# The best ozone time for a cobalt etch cycle, inferred from two depths

## The model and the data

One cycle of a model atomic layer etch of cobalt consists of an ozone exposure of duration $t$, a purge, a slow diketone exposure and a second purge. Three premises define the model.

1. Ozone converts metal to oxide at a speed that falls exponentially with the depth $x$ of metal already converted: $dx/dt=(A/\tau)\,e^{-x/A}$, with positive constants $A$ and $\tau$.
2. The diketone removes all the oxide and none of the metal, so each cycle starts from $x=0$.
3. The diketone step and the purges together take a time $t_0$ that is independent of $t$.

Separating variables in the first premise gives the depth removed per cycle,

$$x(t)=A\ln\left(1+\frac{t}{\tau}\right).\tag{1}$$

The following readings are made for this exercise, so everything inferred from them describes the model and not real cobalt.

| Reading $i$ | Ozone time $t_i$ (s) | Depth per cycle $x_i$ (nm) |
|---|---|---|
| 1 | 2 | 0.152 |
| 2 | 60 | 0.518 |
| 3 | 10 | 0.317 |

Each depth has an independent error of zero mean and standard deviation $\sigma$ = 0.005 nm. Times are taken as free of error. The diketone step lasts 50 s and each purge 5 s, so $t_0$ = 60 s.

**The problem.** Infer $A$ and $\tau$ from readings 1 and 2, and check them against reading 3. Then find the ozone time that gives the greatest mean etch rate, with its uncertainty. Errors are carried to first order.

## Step 1: Recover the parameters

> **Predict.** Which combination of two readings eliminates $A$? Can it fit more than one $\tau$?

The amplitude cancels in the ratio

$$r=\frac{x_2}{x_1}=\frac{\ln(1+t_2/\tau)}{\ln(1+t_1/\tau)}.\tag{2}$$

To see how $r$ varies with $\tau$, define the sensitivity

$$s(t)=-\frac{\partial\ln x}{\partial\ln\tau}=\frac{t}{(\tau+t)\ln(1+t/\tau)}=\int_0^1\left(1+\frac{t}{\tau}\right)^{-v}dv.$$

The integrand falls as $t$ grows, so $s$ decreases with $t$. Write $s_i=s(t_i)$. Since $t_1<t_2$,

$$\frac{d\ln r}{d\ln\tau}=s_1-s_2>0.$$

The ratio therefore rises steadily, from 1 as $\tau\to0$ to $t_2/t_1$ as $\tau\to\infty$. Equation (2) has a single solution if $1<r<t_2/t_1$, and none otherwise.

Here $r$ = 3.41 lies between 1 and $t_2/t_1$ = 30. Solving (2) numerically gives $\tau$ = 0.767 s. Equation (1) at reading 1 then gives $A$ = 0.118 nm.

## Step 2: Carry the errors into the parameters

> **Predict.** Which parameter has the larger relative error, $A$ or $\tau$?

Let $\epsilon_i=\delta x_i/x_i$ be the relative error of a reading. Its standard deviation is $\eta_i=\sigma/x_i$, which is 3.3 % for reading 1 and 0.97 % for reading 2. Varying the logarithm of (1) gives

$$\epsilon_i=\frac{\delta A}{A}-s_i\frac{\delta\tau}{\tau}.$$

The two equations for $i=1,2$ have the solution

$$\frac{\delta\tau}{\tau}=\frac{\epsilon_2-\epsilon_1}{s_1-s_2},\qquad \frac{\delta A}{A}=\frac{s_1\epsilon_2-s_2\epsilon_1}{s_1-s_2}.\tag{3}$$

Variances of independent errors add, so

$$\frac{\sigma_\tau}{\tau}=\frac{\sqrt{\eta_1^2+\eta_2^2}}{s_1-s_2},\qquad \frac{\sigma_A}{A}=\frac{\sqrt{s_2^2\eta_1^2+s_1^2\eta_2^2}}{s_1-s_2}.$$

The integral form of $s$ shows that $0<s<1$, so $\tau$ has the larger relative error. With $s_1$ = 0.563 and $s_2$ = 0.226, the relative standard deviations are 10 % for $\tau$ and 2.7 % for $A$. The inferred parameters are

**$\tau$ = (0.77 ± 0.08) s and $A$ = (0.118 ± 0.003) nm.**

## Step 3: Check against the third reading

> **Predict.** May the errors of $A$ and $\tau$ be treated as independent when you calculate a new depth?

They may not. By (3), both parameters rise with $\epsilon_2$ and fall with $\epsilon_1$, so their errors are positively correlated. Insert (3) into $\delta x/x=\delta A/A-s\,\delta\tau/\tau$ to return to the independent errors:

$$\frac{\delta x(t)}{x(t)}=w\,\epsilon_1+(1-w)\,\epsilon_2,\qquad w(t)=\frac{s(t)-s_2}{s_1-s_2}.\tag{4}$$

For $t_1<t<t_2$ the weight $w$ lies between 0 and 1. The relative error of an interpolated depth is thus a weighted mean of the relative errors of the two readings.

At $t_3$ the weight is $w$ = 0.373, and the predicted depth is (0.313 ± 0.004) nm. Reading 3 differs from this by 0.004 nm. The difference has a standard deviation of 0.007 nm, found by adding the variances of prediction and reading. The check is passed within one standard deviation.

## Step 4: Find the best ozone time

> **Predict.** A longer exposure removes more metal but lengthens the cycle. Does the best compromise depend on $A$?

The mean etch rate and its derivative are

$$R(t)=\frac{A\ln(1+t/\tau)}{t+t_0},\qquad \frac{dR}{dt}=\frac{A\,[t_0-G(t)]}{(\tau+t)(t+t_0)^2},$$

where

$$G(t)=(\tau+t)\ln\left(1+\frac{t}{\tau}\right)-t.$$

The function $G$ starts at zero and has the positive, increasing slope $\ln(1+t/\tau)$. It therefore crosses $t_0$ once, at a time $t_*$ where $R$ turns from rising to falling. This is the global maximum, and its position is independent of $A$.

With $u=1+t_*/\tau$, the condition $G(t_*)=t_0$ becomes

$$u(\ln u-1)=\frac{t_0}{\tau}-1.$$

> **Predict.** Which substitution turns the left side into a multiple of $ye^y$?

Put $y=\ln u-1$. Then $ye^y=(t_0/\tau-1)/e$, which is solved by the Lambert function, the inverse of $ye^y$. Because $u>1$, we have $y>-1$, and this selects the principal branch $W$:

$$\boxed{\,1+\frac{t_*}{\tau}=\exp\left[1+W\!\left(\frac{t_0/\tau-1}{e}\right)\right]}\tag{5}$$

Write $L=\ln u$. The condition for the maximum also reads $t_*+t_0=(\tau+t_*)L$, so the greatest rate is

$$R_*=\frac{A}{\tau+t_*}.$$

This equals $dx/dt$ at $t_*$: the ozone should stop when the speed of oxidation has fallen to the mean rate of the whole cycle.

The inferred $\tau$ gives $t_0/\tau$ = 78.2, $W$ = 2.45 and $L$ = 3.45. Hence $t_*$ = 23.4 s and $R_*$ = 4.90 pm/s. Readings 1 and 2 correspond to the lower rates 2.45 pm/s and 4.32 pm/s.

## Step 5: Carry the errors into the optimum

> **Predict.** Does $t_*$ inherit the full relative error of $\tau$?

Vary $G=t_0$ at fixed $t_0$. At the optimum $\partial G/\partial t=L$ and $\partial G/\partial\tau=L-t_*/\tau$, so

$$L\,\delta t_*+\left(L-\frac{t_*}{\tau}\right)\delta\tau=0.$$

Rearranging gives

$$\frac{\delta t_*}{t_*}=k\,\frac{\delta\tau}{\tau},\qquad k=\frac1L-\frac{\tau}{t_*}.$$

Here $k$ = 0.257, so about a quarter of the relative error of $\tau$ passes into $t_*$, namely 2.6 %.

A shift of $t_*$ leaves $R_*$ unchanged to first order, because $dR/dt=0$ there. The relative error of $R_*$ is therefore that of the depth at the fixed time $t_*$. Equation (4), with $w_*=w(t_*)$ = 0.162, gives

$$\frac{\sigma_{R_*}}{R_*}=\sqrt{w_*^2\eta_1^2+(1-w_*)^2\eta_2^2},$$

which is 0.97 %. This is smaller than the relative error of either parameter, since their correlated errors partly cancel. The optimum is

**$t_*$ = (23.4 ± 0.6) s and $R_*$ = (4.90 ± 0.05) pm/s.**

## Step 6: Find the cost of missing the optimum

> **Predict.** If the cycle runs at the inferred time instead of the true optimum, is the loss of rate linear or quadratic in the miss?

It is quadratic, since the slope of $R$ vanishes at the maximum. Differentiate $(t+t_0)R=x$ twice with respect to $t$ and set $R'=0$. At $t_*$ this gives

$$\frac{R''}{R}=\frac{x''}{x}=-\frac{1}{(\tau+t_*)^2L}.$$

To second order, a miss $\delta t$ therefore costs the fraction $\delta t^2/[2(\tau+t_*)^2L]$ of the rate. Averaging over the errors of the readings replaces $\delta t^2$ by $\sigma_{t_*}^2$:

$$\left\langle\frac{R_*-R}{R_*}\right\rangle=\frac{\sigma_{t_*}^2}{2(\tau+t_*)^2L}.$$

Two readings that fix $\tau$ to 10 % thus set an ozone time at which the expected loss is 0.0093 % of the model's greatest etch rate.

The ozone time $t$ runs along a logarithmic axis in the plot of the mean etch rate $R$, drawn for $A$ = 0.118 nm, $\tau$ = 0.77 s and $t_0$ = 60 s, with the readings shown as $x_i/(t_i+t_0)$. The curve passes through readings 1 and 2 by construction and close to reading 3. Its maximum at $t_*$ = 23.4 s is broad: halving the ozone time still gives 94 % of $R_*$, and doubling it gives 93 %.

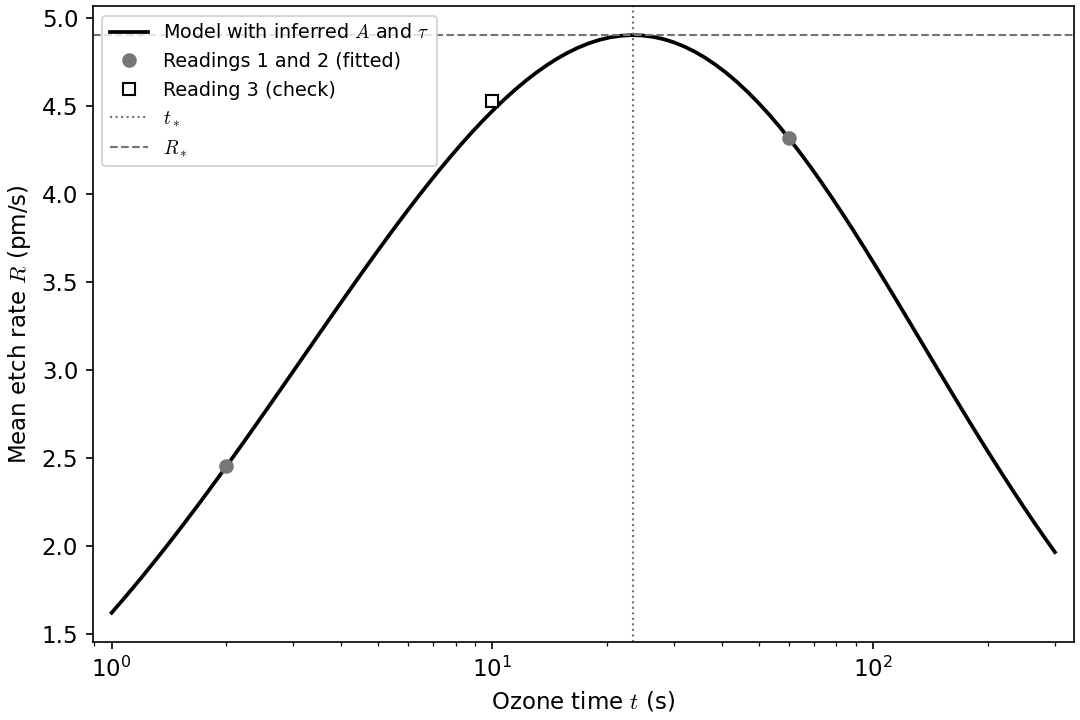

